Margin comments on the net exchange-correlation torque

[1] Where the electron-electron interaction goes

Conventions for all comments: electrons have mass m and charge −e, the potential energy v_ext(r,t) is local, and there is no vector potential. n is the number density and j the number current density. All densities decay fast enough for surface terms at infinity to vanish. The pair interaction w(|r−r'|) is central; the Coulomb repulsion is one case.

Problem. Show that L = m ∫ r × j d³r obeys
dL/dt = −∫ n r × ∇v_ext d³r.

Solution. L is the expectation value of Σ r_i × p_i, so dL/dt = (i/ħ)⟨[H, Σ r_i × p_i]⟩. The operator Σ r_i × p_i generates a common rotation of all electrons. The kinetic energy and every w(|r_i−r_j|) are unchanged by that rotation, so both commute with it. For the external potential, [v, p] = iħ∇v gives
(i/ħ)[v, r × p] = −r × ∇v.
Summing over electrons and averaging turns this into the stated integral over n.

[2] From two balances to one identity

Problem. A Kohn-Sham system with potential v_s = v_ext + v_H + v_xc reproduces n(r,t). Its current is j_s and its angular momentum L_s = m ∫ r × j_s d³r. Find the net value of n r × ∇v_xc.

Solution. Comment 1 applied to non-interacting electrons gives
dL_s/dt = −∫ n r × ∇(v_ext + v_H + v_xc) d³r.
The Hartree part is a double integral of n(r) n(r') r × ∇w(|r−r'|), and ∇w is parallel to r−r'. Exchange r and r' and take half the sum: r is replaced by (r−r')/2, and the cross product of parallel vectors vanishes. The density is common to both systems, so subtracting the balances removes v_ext:

∫ n r × ∇v_xc d³r = d(L − L_s)/dt = m ∫ r × ∂j_xc/∂t d³r, with j_xc = j − j_s.

The factor m disappears in atomic units. The torque that v_xc exerts on the Kohn-Sham electrons is minus this integral.

If the true and the Kohn-Sham state are both stationary, L and L_s are constant and the integral is zero. This is the zero-torque theorem. In a time-dependent state the integral vanishes at a given instant if and only if dL/dt = dL_s/dt at that instant.

[3] Why the force vanishes and the torque need not

Problem. Show that j_xc is transverse, that the net xc force is zero, and that neither fact makes the torque zero.

Solution. Both currents satisfy the continuity equation with the same n, so ∇·j_xc = 0. For each component i, j_xc,i = ∇·(r_i j_xc), hence ∫ j_xc d³r = 0. The argument of comments 1 and 2 with p in place of r × p gives
∫ n ∇v_xc d³r = m ∫ ∂j_xc/∂t d³r = 0.
It follows that the xc torque does not depend on the origin of r.

Now take the field C (z, 0, −x) exp(−r²/a²). Its divergence is zero and its integral over space is zero. The y component of its moment is
∫ (z j_x − x j_z) d³r = C ∫ (x² + z²) exp(−r²/a²) d³r = π^(3/2) C a⁵.
A circulating current thus passes both tests and still carries angular momentum. Equality of densities leaves this part of the current free.

[4] What two electrons in one orbital can do

Problem. A two-electron singlet starts from its ground state, and so does its Kohn-Sham system, which is assumed to exist. Show that n(r,t) fixes j_s. Then find L_s,y for a Gaussian density centred at the origin, with variances X and Z along x and z and a moment Q = ∫ n xz d³r. Take Q and the rates of change of the variances to be of first order in a weak perturbation, and work to that order.

Solution. Both Kohn-Sham electrons occupy φ = √(n/2) exp(iα), so j_s = n u with u = (ħ/m)∇α. The velocity u has no curl. Suppose α and α' both satisfy continuity with the same n > 0, and let β = α − α'. Then ∇·(n∇β) = 0. Multiplying by β and integrating by parts gives ∫ n|∇β|² d³r = 0, so ∇β = 0 and the current is unique.

For the Gaussian, try the curl-free flow u = σ(z, 0, x). It changes the moment per electron, q = Q/2, at the rate dq/dt = ⟨x u_z + z u_x⟩ = σ(X + Z). A linear flow keeps a Gaussian Gaussian, so this flow supplies the required dQ/dt to first order. Changes of the variances add a part (ax, by, cz) to u, with a, b and c of first order. This part contributes (a + c)Q to dQ/dt and m(a − c)Q to L_s,y, both of second order. With two electrons,

L_s,y = 2m⟨z u_x − x u_z⟩ = 2mσ(Z − X) = m (dQ/dt)(Z − X)/(Z + X).

The true current is under no such constraint, because a two-electron wave function need not be a product.

[5] H₂ in a uniform tilted field

Problem. The nuclei of H₂ are clamped on the z axis with their midpoint at the origin. The electrons start in the singlet ground state, taken as non-degenerate. A uniform field E in the xz plane is tilted from the bond. What is the xc torque if (a) E is constant and the molecule is in its ground state in the field, (b) E(t) is switched on from zero?

Solution. (a) Both states are stationary, so the xc torque is zero. Comment 1 with dL/dt = 0 and v_ext = v_nuc + eE·r gives
∫ n r × ∇v_nuc d³r = −e (∫ n r d³r) × E.
The torque of the field on the electrons is balanced by the nuclei alone.

(b) Inversion through the midpoint turns the motion under E(t) into the motion under −E(t). It reverses r and j together, so L is the same for both fields. The density is inverted too, and by comment 4 it fixes j_s, so L_s is also the same. The xc torque is therefore even in the field strength. If it can be expanded in powers of that strength, its linear term vanishes.

[6] H₂ in a tilted field with a gradient

Problem. Replace H₂ by a solvable model. The nuclear attraction becomes (m/2)(ω_x²(x² + y²) + ω_z² z²), and the repulsion becomes w = −(mκ²/4)|r₁−r₂|², with κ < ω_z < ω_x. At t = 0 the ground state is kicked by a field whose symmetry axis u lies in the xz plane at angle θ from the bond:
v_kick = −mγ δ(t) [3(u·r)² − r²]/2.
Find the xc torque to first order in γ. Evaluate it for the assumed energies ħω_x = 16 eV, ħω_z = 12 eV and ħκ = 6 eV, with θ = 30°, γ = 0.01 ω_z and t = 0.5 fs.

Solution.
Step 1, modes. The coordinates R = (r₁+r₂)/√2 and d = (r₁−r₂)/√2 decouple. R has the frequencies ω_x, ω_z, and d has ν_x, ν_z with ν_i² = ω_i² − κ², that is ħν_x = 14.8 eV and ħν_z = 10.4 eV. Reflection x → −x shows that the xz part of the kick alone gives L_y and Q at first order. It adds the velocity G(z, 0, x) to each electron, and likewise to each mode, with
G = (3/2) γ sin 2θ.

Step 2, one mode. Let q be its coordinate and Ω_x, Ω_z its frequencies, and define
Σ = Ω_x + Ω_z, B = 1/Ω_x + 1/Ω_z, D = 1/Ω_z − 1/Ω_x.
After the kick
q_x(t) = q_x cos Ω_x t + (p_x/m + G q_z) sin(Ω_x t)/Ω_x,
and the same with x and z exchanged. The ground state has ⟨q_i²⟩ = ħ/(2mΩ_i), so
⟨q_x q_z⟩ = Għ sin(Σt)/(2mΩ_xΩ_z), with time derivative (Għ/2m) B cos Σt.
The mode's angular momentum ℓ starts at mG(⟨q_z²⟩ − ⟨q_x²⟩) = GħD/2 and obeys dℓ/dt = −m(Ω_x² − Ω_z²)⟨q_x q_z⟩. Integration gives
ℓ = (Għ/2) D cos Σt.

Step 3, both systems. Label R by 1 and d by 2. The modes add:
L_y = (Għ/2)(D₁ cos Σ₁t + D₂ cos Σ₂t),
dQ/dt = (Għ/2m)(B₁ cos Σ₁t + B₂ cos Σ₂t).
The density is Gaussian with X = (ħ/4m)(1/ω_x + 1/ν_x) and Z = (ħ/4m)(1/ω_z + 1/ν_z). Hence (Z − X)/(Z + X) = (D₁ + D₂)/(B₁ + B₂), and comment 4 supplies L_s,y. Subtracting,

L_y − L_s,y = (Għ/2) Λ (cos Σ₁t − cos Σ₂t), Λ = (D₁B₂ − D₂B₁)/(B₁ + B₂),

∫ n (r × ∇v_xc)_y d³r = (Għ/2) Λ (Σ₂ sin Σ₂t − Σ₁ sin Σ₁t).

Step 4, numbers. For the model at the stated time:
L_y = 9.17 × 10⁻⁴ ħ
L_s,y = 5.78 × 10⁻⁴ ħ
L_y − L_s,y = 3.39 × 10⁻⁴ ħ
xc torque integral = 2.14 meV

Step 5, check from v_xc itself. The phase of φ is α = mσxz/ħ, apart from terms that do not affect L_s,y at this order. Solving the orbital equation for the potential gives the part of v_s that matters:
v_s = (ħ²/8m)(x²/X² + z²/Z²) + c xz,
c = −m dσ/dt − ħ² q (X + Z)/(4mX²Z²), with q = Q/2 as in comment 4.
The Hartree potential is −mκ²r²/2 plus a constant, which exerts no torque. Subtracting it and v_ext leaves v_xc, and
∫ n (r × ∇v_xc)_y d³r = 2c(Z − X) + Q[(ħ²/4m)(1/X² − 1/Z²) − m(ω_x² − ω_z²)].
The terms in ħ² cancel. What remains is −2m(Z − X) dσ/dt − m(ω_x² − ω_z²)Q, which is −dL_s,y/dt + dL_y/dt, as comment 2 requires.

Step 6, reading the formula. Since D/B = (ω_x² − ω_z²)/Σ² for both modes, Λ vanishes for κ = 0, where Σ₁ = Σ₂, and for ω_x = ω_z. G vanishes when the field axis is parallel or perpendicular to the bond. The first-order torque thus needs interaction, anisotropy and tilt together.

The plot below shows the xc torque integral after the kick for ħκ = 6 eV and for a weaker interaction, ħκ = 4 eV, with ħω_x = 16 eV, ħω_z = 12 eV, θ = 30° and γ = 0.01 ω_z held fixed. The torque starts from zero and oscillates with growing amplitude as the two modes run out of phase. With the weaker interaction it stays much smaller.

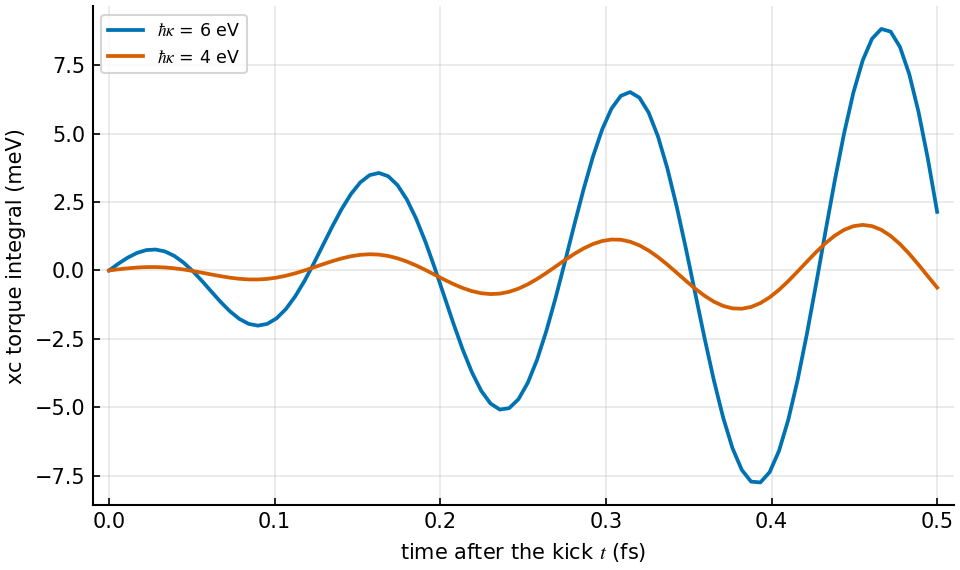

A potential that depends on the local density alone, v_xc = f(n), cannot produce it. There n∇f = ∇P with dP/dn = n df/dn, and ∫ r × ∇P d³r is a surface term equal to zero. Such a potential imposes dL/dt = dL_s/dt whenever it is used with the exact density, and the kicked model violates that equality.